## Pressure drop along the annulus around a wafer load: limits and scaling

### Premises and the local law

A coaxial wafer load of radius $R_i$ stands in a tube of inner radius $R_o$. The load is treated as a smooth, closed cylinder of length $L$, so the whole molar rate $F$ passes through the annulus. The coordinate $x$ runs downstream from the inlet, at pressure $p_1$, to the outlet, at pressure $p_2$. The gas is ideal and isothermal at temperature $T$, with constant viscosity $\mu$. The flow is steady, laminar and axisymmetric, and $L$ is much larger than the gap $h=R_o-R_i$. Reaction, gravity and end effects are left out. Inertia and wall slip are also left out at first, and are restored below as corrections.

With these premises the pressure is uniform over each cross-section, and the axial velocity $u$ obeys

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=-\frac{g}{\mu},\qquad g=-\frac{dp}{dx}.$$

The solution that vanishes at both walls is

$$u=\frac{g}{4\mu}\left[R_o^2-r^2-(R_o^2-R_i^2)\frac{\ln(R_o/r)}{\ln(R_o/R_i)}\right].$$

Integration over the area gives the local volumetric rate

$$Q=2\pi\int_{R_i}^{R_o}u\,r\,dr=\frac{\pi K}{8\mu}\,g,\qquad K=R_o^4-R_i^4-\frac{(R_o^2-R_i^2)^2}{\ln(R_o/R_i)}.$$

The molar rate is the same at every $x$, while $Q=FR_gT/p$ grows as the pressure falls. Hence

$$-p\frac{dp}{dx}=\frac{8\mu FR_gT}{\pi K},$$

and integration from inlet to outlet yields

$$p_1^2-p_2^2=\frac{16\,\mu LFR_gT}{\pi K}.$$

The square of the pressure therefore falls linearly along the load.

### Dimensional analysis

The quantities in the problem are $p_1,p_2,\mu,L,R_o,R_i$ and the product $FR_gT$, which has the dimension of power. These seven quantities contain three independent dimensions, so four dimensionless groups remain:

$$\frac{p_1}{p_2},\qquad \kappa=\frac{R_i}{R_o},\qquad \frac{L}{R_o},\qquad \frac{\mu FR_gT}{p_2^2R_o^3}.$$

The molar mass is absent because it enters through inertia or molecular speed, and neither is present yet.

The local flow equation reduces the number of groups further. It is linear in $u$, so $g$ is proportional to $\mu Q$, and dimensions then require $g=C(\kappa)\,\mu Q/R_o^4$. Inserting $Q=FR_gT/p$ and integrating over $L$ joins the last two groups into their product. The velocity profile supplies $C=8/(\pi k)$, where

$$k(\kappa)=\frac{K}{R_o^4}=1-\kappa^4-\frac{(1-\kappa^2)^2}{\ln(1/\kappa)}.$$

With the outlet pressure held fixed, the law becomes

$$\frac{p_1}{p_2}=\sqrt{1+\Pi},\qquad \Pi=\frac{16\,\mu LFR_gT}{\pi K p_2^2}.$$

Flow rate, length and viscosity thus act through one number, $\Pi$. If $\mu\propto T^n$, then $\Pi\propto T^{1+n}$ at fixed $F$ and $p_2$.

### Small and large pressure drop

Write $\Delta p=p_1-p_2$. For $\Pi\ll1$ the square root expands to

$$\frac{\Delta p}{p_2}=\frac{\Pi}{2}-\frac{\Pi^2}{8}+\dots$$

The first term is the incompressible result, with the density taken at the outlet. The correction is negative because the upstream gas is denser and moves more slowly than the outlet gas.

For $\Pi\gg1$,

$$\frac{p_1}{p_2}=\sqrt\Pi+\frac{1}{2\sqrt\Pi}+\dots,\qquad \frac{\Delta p}{p_2}=\sqrt\Pi-1+\frac{1}{2\sqrt\Pi}+\dots$$

To leading order $p_1=\sqrt{16\mu LFR_gT/(\pi K)}$, in which $p_2$ has cancelled. The inlet pressure then follows the flow rate and no longer the outlet pressure. More generally, at fixed $F$,

$$\frac{\partial p_1}{\partial p_2}=\frac{p_2}{p_1}=\frac1{\sqrt{1+\Pi}},$$

so a small slow change of outlet pressure reaches the inlet reduced by this factor.

The two leading forms, $\Pi/2$ and $\sqrt\Pi$, meet at $\Pi=4$. A second measure of the crossover is the local exponent

$$\nu=\frac{\partial\ln\Delta p}{\partial\ln F}=\frac12\left(1+\frac1{\sqrt{1+\Pi}}\right).$$

It falls from 1 to 1/2 and passes 3/4 at $\Pi=3$. Both measures place the change of regime at $\Pi$ of a few units.

The full relative drop $\Delta p/p_2=\sqrt{1+\Pi}-1$ is compared with its leading forms $\Pi/2$ and $\sqrt\Pi$ over a range of $\Pi$, with slip and inertia left out. The full curve follows $\Pi/2$ at small $\Pi$ and approaches $\sqrt\Pi$ at large $\Pi$, staying below both. At their meeting point, $\Pi=4$, the two forms give 1.62 times the full drop.

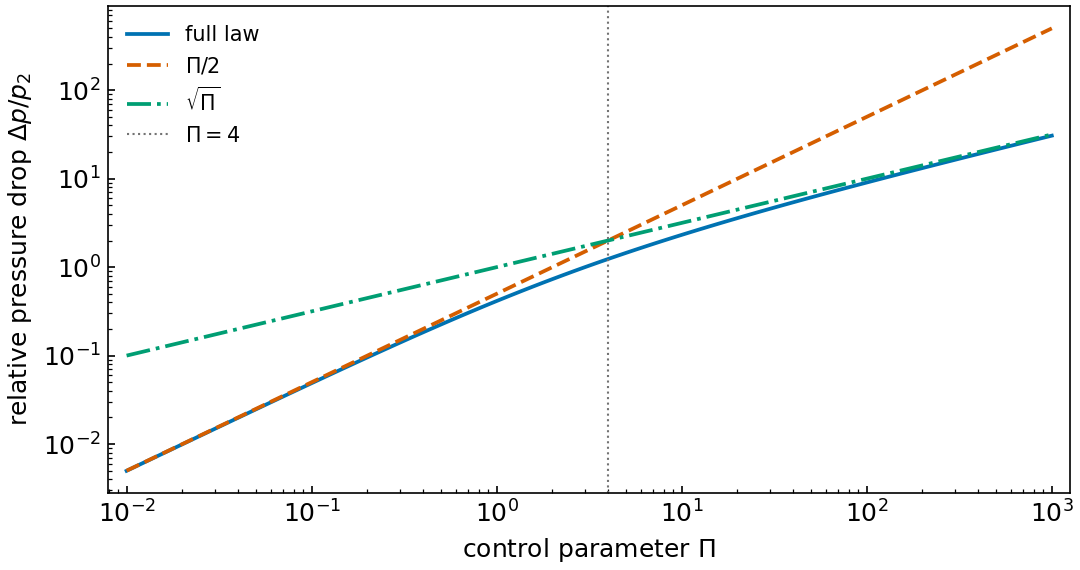

The shape of the pressure profile follows the same parameter. At mid-length, $p^2=(p_1^2+p_2^2)/2=\bar p^2+\Delta p^2/4$, with $\bar p=(p_1+p_2)/2$. For small drops the midpoint pressure exceeds the mean of the end pressures by

$$p(L/2)-\bar p\simeq\frac{\Delta p^2}{8\bar p}.$$

The bow of the profile is therefore of second order in the drop.

### Narrow and wide annuli

**Narrow gap.** Let $R_m=(R_o+R_i)/2$ and $\epsilon=h/(2R_m)$, so that $R_o=R_m(1+\epsilon)$ and $R_i=R_m(1-\epsilon)$. Then

$$K=8R_m^4\left[\epsilon(1+\epsilon^2)-\frac{\epsilon^2}{\operatorname{artanh}\epsilon}\right].$$

The expansion $\operatorname{artanh}\epsilon=\epsilon+\epsilon^3/3+\epsilon^5/5+\dots$ gives

$$\frac{\epsilon^2}{\operatorname{artanh}\epsilon}=\epsilon\left(1-\frac{\epsilon^2}{3}-\frac{4\epsilon^4}{45}-\dots\right).$$

The terms linear in $\epsilon$ cancel, which leaves

$$K=\frac43R_mh^3\left(1+\frac{h^2}{60R_m^2}+\dots\right).$$

The leading term is that of a plane channel of width $2\pi R_m$. At fixed $R_m$ and small $\Pi$, the pressure drop scales as $h^{-3}$. At large $\Pi$ it scales as $h^{-3/2}$, since $\Delta p\propto\sqrt\Pi$ there.

**Thin core.** For $\kappa\to0$,

$$k=1-\frac1{\ln(1/\kappa)}+\dots$$

The leading term is the empty tube, $K=R_o^4$. The correction is logarithmic: it falls to 1/10 when $\kappa=e^{-10}$. A thin axial body thus changes the flow far more than its share of the cross-section, $\kappa^2$, would suggest.

**Crossover.** Written in $\kappa$, the leading narrow-gap form is $\frac23(1+\kappa)(1-\kappa)^3$. Its value at $\kappa=0$ is 2/3, whereas the tube limit is 1. It meets the thin-core form $1-1/\ln(1/\kappa)$ at $\kappa=$ 0.153. There both forms lie 4.9 % below the full $k$.

### Dense and rarefied gas

Let the model gas consist of one species of molecular mass $m$. Its mean free path is defined by the convention

$$\lambda=\frac{\ell}{p},\qquad \ell=\mu\sqrt{\frac{\pi k_BT}{2m}}.$$

The product $\ell=p\lambda$ is constant along the isothermal tube. For $\lambda\ll h$, the assumed wall condition is a slip velocity equal to $\lambda$ times the normal velocity gradient at the wall. In a plane gap, with $y$ measured from the middle,

$$u=\frac{g}{2\mu}\left(\frac{h^2}{4}-y^2\right)+\frac{gh\lambda}{2\mu},\qquad \bar u=\frac{gh^2}{12\mu}\left(1+\frac{6\lambda}{h}\right).$$

To leading order in $h/R_m$ this factor multiplies the annular flow as well. The local law becomes

$$-(p+p_*)\frac{dp}{dx}=\frac{8\mu FR_gT}{\pi K},\qquad p_*=\frac{6\ell}{h},$$

and its integral is

$$(p_1+p_*)^2=(p_2+p_*)^2+\Pi p_2^2.$$

Slip therefore shifts both pressures by the same amount $p_*$. Expansion for small $p_*$, with $p_1^{(0)}=p_2\sqrt{1+\Pi}$, gives

$$\Delta p=\Delta p^{(0)}\left(1-\frac{p_*}{p_1^{(0)}}+\dots\right).$$

The two terms of the slip law are equal at $p=p_*$, where $\lambda=h/6$. This marks the scale of the crossover. The slip premise $\lambda\ll h$ does not cover the region beyond it.

In the opposite limit $\lambda$ exceeds all dimensions of the annulus, including $L$, and molecules meet walls but not each other. Let the walls re-emit every molecule diffusely at temperature $T$, and let each end face an equilibrium reservoir. The flux from each end is then proportional to the pressure there, and equal pressures give no net flow. Dimensions leave

$$FR_gT=(p_1-p_2)\,h^2\sqrt{\frac{k_BT}{m}}\;\Phi\!\left(\frac Lh,\frac{R_m}h\right).$$

Viscosity has dropped out. At fixed geometry, $\Delta p\propto F\sqrt{mT}$, independent of the outlet pressure. In the dense regime with small $\Pi$, by contrast, $\Delta p\propto\mu FT/p_2$.

### Weak and strong inertia

Let $J=\rho U$ be the mass flux averaged over the section, with $U$ the mean velocity, and let $c=\sqrt{k_BT/m}$. Since $\rho=p/c^2$, the mean velocity is $U=Jc^2/p$. It rises downstream, and part of the pressure gradient accelerates the gas.

In a narrow gap the unperturbed profile is $u=Uf$, with $f=\frac32(1-\eta^2)$ and $\eta=2y/h$. Because $\rho u=Jf$ does not depend on $x$, continuity gives no transverse velocity at this order. The axial equation is

$$\mu\frac{\partial^2u}{\partial y^2}=\frac{dp}{dx}+J\frac{dU}{dx}f^2.$$

Multiply by $h^2f/(12\mu)$, which vanishes at the walls and whose second derivative is $-1/\mu$, and average over the gap. Two integrations by parts give

$$U=\frac{h^2}{12\mu}\left[g-\beta J\frac{dU}{dx}\right],\qquad \beta=\frac12\int_{-1}^{1}f^3\,d\eta=\frac{54}{35}.$$

With $dU/dx=Jc^2g/p^2$, this becomes

$$g\left(1-\frac{p_a^2}{p^2}\right)=\frac{12\mu U}{h^2},\qquad p_a=\sqrt\beta\,Jc.$$

The relative inertial term is $p_a^2/p^2=\beta U^2/c^2$. Replacing the plane friction by the annular one and integrating yields, to first order in this term,

$$p_1^2-p_2^2-2p_a^2\ln\frac{p_1}{p_2}=\Pi p_2^2,\qquad \delta p_1=\frac{p_a^2}{p_1^{(0)}}\ln\frac{p_1^{(0)}}{p_2}.$$

Inertia raises the inlet pressure, whereas slip lowers it. Inertia is weak for $p\gg p_a$. At $p\sim p_a$ the acceleration takes a share of order one of the pressure gradient, and the expansion ends. For strong inertia, $p\lesssim p_a$, the viscous law no longer fixes the drop.

### Numbers for an ammonia-rich nitride process gas

The outlet pressure is 0.5 Torr and the temperature 1050 K. The gas has a mole fraction 0.9 of ammonia (17.03 amu), the rest being dichlorosilane (101.0 amu). It is modelled as one species with the mean mass, 25.4 amu, and an assumed viscosity of 3.5 × 10⁻⁵ Pa s. The tube has $R_o=$ 120 mm, the load $R_i=$ 100 mm and $L=$ 0.8 m, and the molar rate is 0.001 mol/s. The results below belong to this model gas.

The geometry gives $\kappa=$ 0.833 and $K=$ 1.17 × 10⁻⁶ m⁴. The curvature correction $h^2/(60R_m^2)$ is 0.055 %. The control parameter is $\Pi=$ 0.239, and the no-slip law predicts

- an inlet pressure of 74.2 Pa against 66.7 Pa at the outlet;
- a drop of 7.53 Pa, or 11.3 % of the outlet pressure;
- a midpoint pressure 0.10 Pa above the mean of the end pressures.

The mean free path at the outlet is 0.386 mm, and $p_*=$ 7.71 Pa. The slip law lowers the drop to 6.82 Pa. The inertial scale is $p_a=$ 1.34 Pa, and inertia adds 0.0026 Pa to the no-slip inlet pressure. For this case slip is the larger of the two corrections.

The crossover $\Pi=4$ can be reached by changing one condition while the others stay fixed:

- the outlet pressure falls to 16.3 Pa;
- the molar rate rises to 0.0168 mol/s;
- the gap narrows to 7.96 mm at fixed load radius, according to the full $K$.

At the stated flow and geometry the scales are ordered as $p_a<p_*<p_2(\Pi{=}4)<p_2$. As the outlet pressure is lowered, the outlet therefore first reaches the crossover to a large relative drop, then the slip scale, and last the inertial scale.

The next table changes one condition at a time. The exponent $\nu$ belongs to the no-slip law.

| Case | $\Pi$ | $\nu$ | $\Delta p$, no slip (Pa) | $\Delta p$, slip (Pa) |
|---|---|---|---|---|
| Stated conditions | 0.239 | 0.949 | 7.53 | 6.82 |
| Molar rate doubled | 0.477 | 0.911 | 14.4 | 13.1 |
| Outlet pressure halved | 0.955 | 0.858 | 13.3 | 11.3 |
| Gap halved, $R_i$ fixed | 2.00 | 0.789 | 48.8 | 42.9 |

Halving the gap raises the drop more than doubling the molar rate does, with or without slip. The cause is the cube of $h$ in $K$, set against the first power of $F$ in $\Pi$.